Low-bias conductance of a rectangular tunnel barrier, derived twice

MODEL AND RESULT

I consider a planar junction of large area A, with a barrier in 0 < z < d, a left electrode L in z < 0 and a right electrode R in z > d. The position along the plane is ρ. The electrons are independent and have the same parabolic mass m in all three regions. The temperature is zero, e > 0 is the elementary charge, and h = 2πħ. The magnetizations of the electrodes are collinear and nothing flips spins, so the two spin directions σ conduct in parallel. I treat one at a time and add them at the end.

In the barrier the potential energy is E_F + φ for both spins, so the height φ is measured from the Fermi energy E_F. In an electrode it is E_F − ħ²k²/(2m), where the Fermi wave number k equals k_L or k_R and depends on spin. The two potential steps are abrupt, and ψ and ∂ψ/∂z are continuous across them. I define

κ = √(2mφ)/ħ.

A state at E_F with wave vector p along the plane has normal wave numbers k₁ in L and k₂ in R, and a decay constant q in the barrier:

k₁² = k_L² − p²,  k₂² = k_R² − p²,  q² = κ² + p².  (1)

Hence k₁² + q² = k_L² + κ² and k₂² + q² = k_R² + κ², whatever the value of p.

A voltage V raises the chemical potential of L above that of R by eV. I count the current I as positive when electrons pass from L to R, and G is the limit of I/V as V → 0. The energy window that carries current is already of order V, so the deformation of the barrier by the bias enters I at order V². I therefore work with the unbiased barrier.

The Simmons conductance per area, summed over both spins, is

g_S = [e²κ/(2πhd)] exp(−2κd).  (2)

It is the leading term for κd ≫ 1 when each mode is given the transmission exp(−2qd), with unit prefactor. Abrupt steps supply a prefactor, and I shall show by both routes that

G/A = D g_S,  D = ½ Σ_σ f_L f_R,  f = 4kκ/(k² + κ²),  (3)

to leading order for κd ≫ 1 and k²d/κ ≫ 1. Here f_L and f_R are f at k = k_L and k = k_R for the spin σ. The interface factor D does not depend on the thickness, and the Simmons form is (3) with D set to 1.

ROUTE 1: SCATTERING STATES AND A SUM OVER MODES

Step 1. Current carried by one mode.

The potential does not depend on ρ, so p is conserved and each p is a one-dimensional channel. States arriving from L with normal wave numbers in an interval dk₁ have a line density dk₁/(2π) and a velocity (1/ħ)dE/dk₁. Their product is dE/h. Below the chemical potential of R the flows from the two sides cancel, because the transmission probability T is the same in both directions. The remaining window of width eV carries the current (e²/h)TV, which is the Landauer formula.

There are A d²p/(2π)² channels in the element d²p. A channel carries flux if it propagates in both electrodes, that is, if p is below k_min, the smaller of k_L and k_R. For one spin,

G_σ/A = [e²/(2πh)] ∫ T(p) p dp,  0 < p < k_min.  (4)

Step 2. Transmission of the barrier.

I write the wave as exp(ik₁z) + B exp(−ik₁z) on the left and C exp[ik₂(z − d)] on the right. The barrier solution that joins the right-hand wave with continuous value and slope is

ψ = C [cosh q(z − d) + i(k₂/q) sinh q(z − d)].

Matching value and slope at z = 0 gives

1 + B = C [cosh qd − i(k₂/q) sinh qd],
1 − B = C [(k₂/k₁) cosh qd + i(q/k₁) sinh qd].

Adding the two eliminates B:

2 = C [(1 + k₂/k₁) cosh qd + i(q/k₁ − k₂/q) sinh qd].

The ratio of transmitted to incident flux is T = (k₂/k₁)|C|². I use cosh² = 1 + sinh² and the identity

q²(k₁ + k₂)² + (q² − k₁k₂)² = (k₁² + q²)(k₂² + q²) ≡ Π.

By (1), Π = (k_L² + κ²)(k_R² + κ²) is independent of p. The transmission is

T = 4k₁k₂q² / [q²(k₁ + k₂)² + Π sinh² qd].  (5)

Step 3. Opaque barrier.

Let b = q²(k₁ + k₂)²/Π, which lies between 0 and 1 by the identity above. Writing out the hyperbolic sine turns (5) into

T = (16k₁k₂q²/Π) exp(−2qd)/Q,
Q = 1 + (4b − 2) exp(−2qd) + exp(−4qd).  (6)

Since q ≥ κ, the factor Q lies between (1 − ε)² and (1 + ε)², with ε = exp(−2κd), in every channel. For κd ≫ 1 I put Q = 1. At normal incidence the transmission is then f_L f_R exp(−2κd).

Step 4. Sum over the modes.

From (1), p dp = q dq. I substitute q = κ + s, so that p² = 2κs + s², and (4) becomes

G_σ/A = [e²κ/(2πh)] f_L f_R exp(−2κd) ∫ Φ(s) exp(−2sd) ds,

Φ(s) = (1 + s/κ)³ √[1 − (2κs + s²)/k_L²] √[1 − (2κs + s²)/k_R²],

with s running from 0 to √(κ² + k_min²) − κ. The function Φ is bounded on this interval and smooth at s = 0, where

Φ(0) = 1,  Φ′(0) = 3/κ − κ/k_L² − κ/k_R².

Watson's lemma then gives the integral for large d as 1/(2d) + Φ′(0)/(4d²), with a remainder of order 1/d³. The upper limit contributes nothing to this series in 1/d. Thus

G_σ/A = [e²κ/(4πhd)] f_L f_R exp(−2κd) (1 + η + …),  (7)

η = 3/(2κd) − [κ/(2d)] (1/k_L² + 1/k_R²).  (8)

The correction η is small when κd ≫ 1 and k²d/κ ≫ 1 in both electrodes. Dropping it and adding the two spins gives (3).

Step 5. Unit prefactor.

If I put T = exp(−2qd) in (4), extend the upper limit to infinity and double for spin, the integral over q from κ to ∞ is elementary:

G/A = [e²/(πh)] ∫ q exp(−2qd) dq = g_S [1 + 1/(2κd)].  (9)

Its leading term is (2). To interpret the prefactor I expand q ≈ κ + p²/(2κ), which makes the transmission exp(−2κd) exp(−p²d/κ). The integral of this Gaussian with the measure d²p/(2π)² is κ/(4πd). So g_S is the product of 2e²/h, an effective number κ/(4πd) of channels per area, and the attenuation exp(−2κd) of a channel at normal incidence.

ROUTE 2: TRANSITION RATES AND A KERNEL IN REAL SPACE

Here I start from two separate electrodes whose states carry no current across the barrier, and I compute the rate at which electrons jump between them. I use neither (4) nor the transmission (5).

Step 1. Two uncoupled problems.

Let U be the true potential. The potential U_L equals U for z < d and stays at E_F + φ for z > d. Its eigenstates ψ_α fill the left electrode and decay to the right. Likewise U_R equals U for z > 0 and stays at E_F + φ for z < 0, with eigenstates ψ_β. Each electrode ends at a hard wall after a length ℓ, which I let tend to infinity.

An electron in ψ_α feels the perturbation U − U_L, which vanishes for z < d and equals U_R − U_L for z > d. Following Bardeen's method, I treat the two sets of states as orthogonal and work to first order in the coupling. Fermi's golden rule gives the rate (2π/ħ)|M|² δ(E_α − E_β), with

M = ∫ ψ_β* (U_R − U_L) ψ_α d³r  over z > d.

Transitions run from filled to empty states within the window eV. Multiplying the total rate by e and dividing by V, I obtain for one spin

G_σ = (2πe²/ħ) Σ_αβ |M|² δ(E_α − E_F) δ(E_β − E_F).  (10)

Step 2. The matrix element as a surface integral.

At the common energy E_F the two Schrödinger equations read

(U_L − E_F)ψ_α = (ħ²/2m)∇²ψ_α,
(U_R − E_F)ψ_β* = (ħ²/2m)∇²ψ_β*.

The integrand of M is therefore (ħ²/2m)(ψ_α∇²ψ_β* − ψ_β*∇²ψ_α). I apply Green's theorem to the region z > d, whose outward normal at z = d points along −z. Periodic boundary conditions cancel the side faces, and ψ_α has decayed at the far wall. This leaves

M = (ħ²/2m) ∫ (ψ_β* ∂ψ_α/∂z − ψ_α ∂ψ_β*/∂z) d²ρ.  (11)

Inside the barrier both functions obey ∇²ψ = κ²ψ. The vector ψ_β*∇ψ_α − ψ_α∇ψ_β* has no divergence there, so I may evaluate (11) on any plane within the barrier.

Step 3. Propagation from point to point.

By the maximum principle, a bounded solution of ∇²ψ = κ²ψ in z > 0 is fixed by its values on z = 0. With r = √(ρ² + z²), the function exp(−κr)/r solves this equation away from the origin, and so does its derivative

K(ρ, z) = −(1/2π) ∂/∂z [exp(−κr)/r] = z(1 + κr) exp(−κr)/(2πr³).

Using ρ dρ = r dr, I find ∫ K d²ρ = exp(−κz). As z → 0 this weight tends to 1, while K, which is positive, vanishes at every ρ ≠ 0. So K tends to δ(ρ), and

ψ_α(ρ, z) = ∫ K(ρ − ρ₁, z) ψ_α(ρ₁, 0) d²ρ₁,
ψ_β(ρ, z) = ∫ K(ρ − ρ₂, d − z) ψ_β(ρ₂, d) d²ρ₂.

Propagating over a distance z₁ and then over z₂ must give the same solution as propagating over z₁ + z₂. The convolution of K(ρ, z₁) with K(ρ, z₂) is therefore K(ρ, z₁ + z₂), and its derivative with respect to either distance is the same function. When I insert the two representations in (11), the first term gives ∂K/∂z at z = d. The second gives the same, because its minus sign cancels the one from differentiating the argument d − z. Hence

M = ∫∫ ψ_β*(ρ₂, d) t(ρ₂ − ρ₁) ψ_α(ρ₁, 0) d²ρ₁ d²ρ₂,  (12)

where t(ρ) is (ħ²/m) ∂K/∂z at z = d. Carrying out the derivative, now with r = √(ρ² + d²),

t(ρ) = [ħ²/(2πm)] [(1 + κr)/r³ − d²(3 + 3κr + κ²r²)/r⁵] exp(−κr).

This is the amplitude for a jump between two points on opposite faces of the barrier with lateral offset ρ. I introduce the length w = √(d/κ) and expand the exponent:

κr = κd + ρ²/(2w²) − (ρ/w)⁴/(8κd) + …

At fixed ρ/w and κd ≫ 1 the third term drops out, r/d tends to 1, and the term in κ² dominates the square bracket of t. The kernel becomes a Gaussian,

t(ρ) ≈ −[ħ²κ²/(2πmd)] exp(−κd) exp[−ρ²/(2w²)].  (13)

The integral of exp(−ρ²/w²) over the plane is πw² = πd/κ, so

∫ t² d²ρ ≈ (ħ²/m)² [κ³/(4πd)] exp(−2κd).  (14)

Step 4. What the electrodes supply.

When I square (12) and insert it in (10), the sum over the left states collects into the spectral function on the left face,

N_L(ρ₁, ρ₁′) = Σ_α ψ_α(ρ₁, 0) ψ_α*(ρ₁′, 0) δ(E_α − E_F),

and the right states give N_R on the face z = d in the same way. Then

G_σ = (2πe²/ħ) ∫ t(ρ₂ − ρ₁) N_L(ρ₁, ρ₁′) t(ρ₂′ − ρ₁′) N_R(ρ₂′, ρ₂),  (15)

integrated over all four positions.

In the uniform left electrode the states are standing waves, √(2/(ℓA)) exp(ip·ρ) sin(θ − k₁z). Joining one to a tail proportional to exp(−qz) requires tan θ = k₁/q. The squared amplitude on the face is thus [2/(ℓA)] k₁²/(k₁² + q²). The allowed k₁ are spaced by π/ℓ, which makes ℓm/(πħ²k₁) levels per unit energy at each p. Multiplying the two and summing over p, I get

N_L = ∫ ν_L(p) exp[ip·(ρ₁ − ρ₁′)] d²p/(2π)²,

ν_L(p) = 2mk₁/[πħ²(k_L² + κ²)] = ν_L(0) √(1 − p²/k_L²),  (16)

for p < k_L, and ν_L = 0 beyond. In terms of the function f of (3),

ν_L(0) = m f_L/(2πħ²κ),  (17)

and the same holds with R in place of L.

Step 5. Assembly.

In (15) each spectral function is convolved with the Gaussian (13), whose Fourier components fall off as exp(−p²w²/2). If kw ≫ 1, which is the condition k²d/κ ≫ 1, then by (16) ν is constant over these components to leading order. The spectral function then acts on t as ν(0) δ(ρ − ρ′). The two delta functions remove two of the integrations, a third gives the area A, and the last is (14):

G_σ/A = (2πe²/ħ) ν_L(0) ν_R(0) ∫ t² d²ρ
= (2πe²/ħ) [f_L f_R/(4π²κ²)] [κ³/(4πd)] exp(−2κd)
= [e²κ/(4πhd)] f_L f_R exp(−2κd).  (18)

In the last line I used ħ = h/(2π). Adding the two spins gives (3) again. The Simmons form (2) results when the density of states ν(0) on each face has the value m/(2πħ²κ). In this route the factor 1/d is the product of 1/d², from the squared amplitude of a straight jump, and the area πd/κ over which the lateral offsets are spread.

A MODEL Co/AlOx/NiFe JUNCTION

I represent an amorphous AlOx layer of thickness d = 1.2 nm by a uniform barrier with an assumed height φ = 2 eV and an assumed mass equal to the free-electron mass. For the electrode that stands for Co I assume Fermi wave numbers of 12 nm⁻¹ for majority spin (↑) and 8 nm⁻¹ for minority spin (↓). For the one that stands for NiFe I assume 11 and 9 nm⁻¹. The following numbers belong to this model and are not properties of the three materials.

The decay constant is κ = 7.25 nm⁻¹, and the lateral range of a jump is w = 0.407 nm. The two large parameters are κd = 8.69 and, for the smallest wave number, k²d/κ = 10.6. The attenuation is ε = 2.81 × 10⁻⁸, and (2) gives

g_S = 104 S/cm².

For parallel magnetizations the majority channel has f_L f_R = 3.25 and η = 0.13, and the minority channel has f_L f_R = 3.89 and η = 0.088. Thus D = 3.57, and I find for G/A:

Leading order, (3): 373 S/cm²
With the correction η, (7): 412 S/cm²
Numerical integral of (4) with (5): 408 S/cm²

The leading order lies 8.5 percent below the integral, and including η reduces the difference to 1.2 percent. The integral exceeds g_S by a factor of 3.90, so in this model the interface factor matters more than the correction in 1/d.

As the barrier thickens, the integral and the corrected form (7) approach the constant D = 3.57, not the Simmons value 1. The figure shows G/(A g_S) against d for parallel magnetizations, with φ = 2 eV and the four Fermi wave numbers held fixed. Dividing by g_S removes the exponential decay and leaves the interface factor visible at every thickness, while (7) overshoots the integral increasingly toward thin barriers.

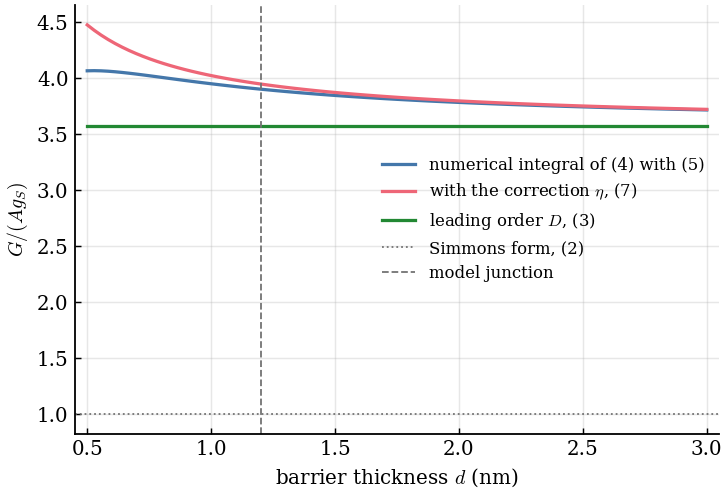

Reversing the right magnetization exchanges its two wave numbers. The interface factors of the parallel (P) and antiparallel (AP) states then differ by

D_P − D_AP = ½ (f_L↑ − f_L↓)(f_R↑ − f_R↓),

where the arrows denote each electrode's own majority and minority band. Since g_S contains no electrode parameter, the magnetoresistance at leading order resides in D, and setting D = 1 removes it.

WHAT EACH ROUTE ASSUMES

Both routes assume independent electrons with one parabolic mass, elastic tunnelling with conserved spin, zero temperature and linear response. Both take a barrier of uniform height and thickness with abrupt faces, no image potential and no states of its own at E_F. For the amorphous oxide this uniformity is a premise of the model. Both reach (3) under the two conditions κd ≫ 1 and k²d/κ ≫ 1, and both need the further premise D = 1 to reduce it to (2).

Route 1 assumes that each electrode fills its incoming states up to its own chemical potential and absorbs the outgoing ones, and that the wave stays coherent across the barrier. It uses conservation of p from its first step, so the whole junction must be uniform along the plane. It makes no expansion in the coupling: within the model, (4) and (5) hold at any thickness. The thickness conditions enter afterwards, in putting Q = 1 and in truncating the series in 1/d, whose first correction is (8).

Route 2 assumes weak coupling from its first step, since it treats the two sets of states as orthogonal and keeps the first order in M. The golden rule also needs a continuous spectrum, provided by ℓ → ∞, and electrodes that each remain in equilibrium. The kernel t requires a uniform barrier, but nothing up to (15) requires uniform electrodes or conservation of p. Uniform electrodes enter with (16). The two thickness conditions have separate roles here: κd ≫ 1 makes the kernel Gaussian, and k²d/κ ≫ 1 makes the spectral functions local on the scale w.

I can identify what the weak-coupling premise discards by evaluating (15) without these last two simplifications. The kernel K carries exp(ip·ρ) into exp(ip·ρ) exp(−qz), so the Fourier transform of t is −(ħ²/m) q exp(−qd). With (16), equation (15) then takes the form (4), with T replaced by

4π² ν_L(p) ν_R(p) (ħ²q/m)² exp(−2qd) = (16k₁k₂q²/Π) exp(−2qd).

This is (6) with Q = 1. The golden-rule conductance (15) and the scattering conductance (4) therefore have a ratio between (1 − ε)² and (1 + ε)², and they share every order of the series in 1/d.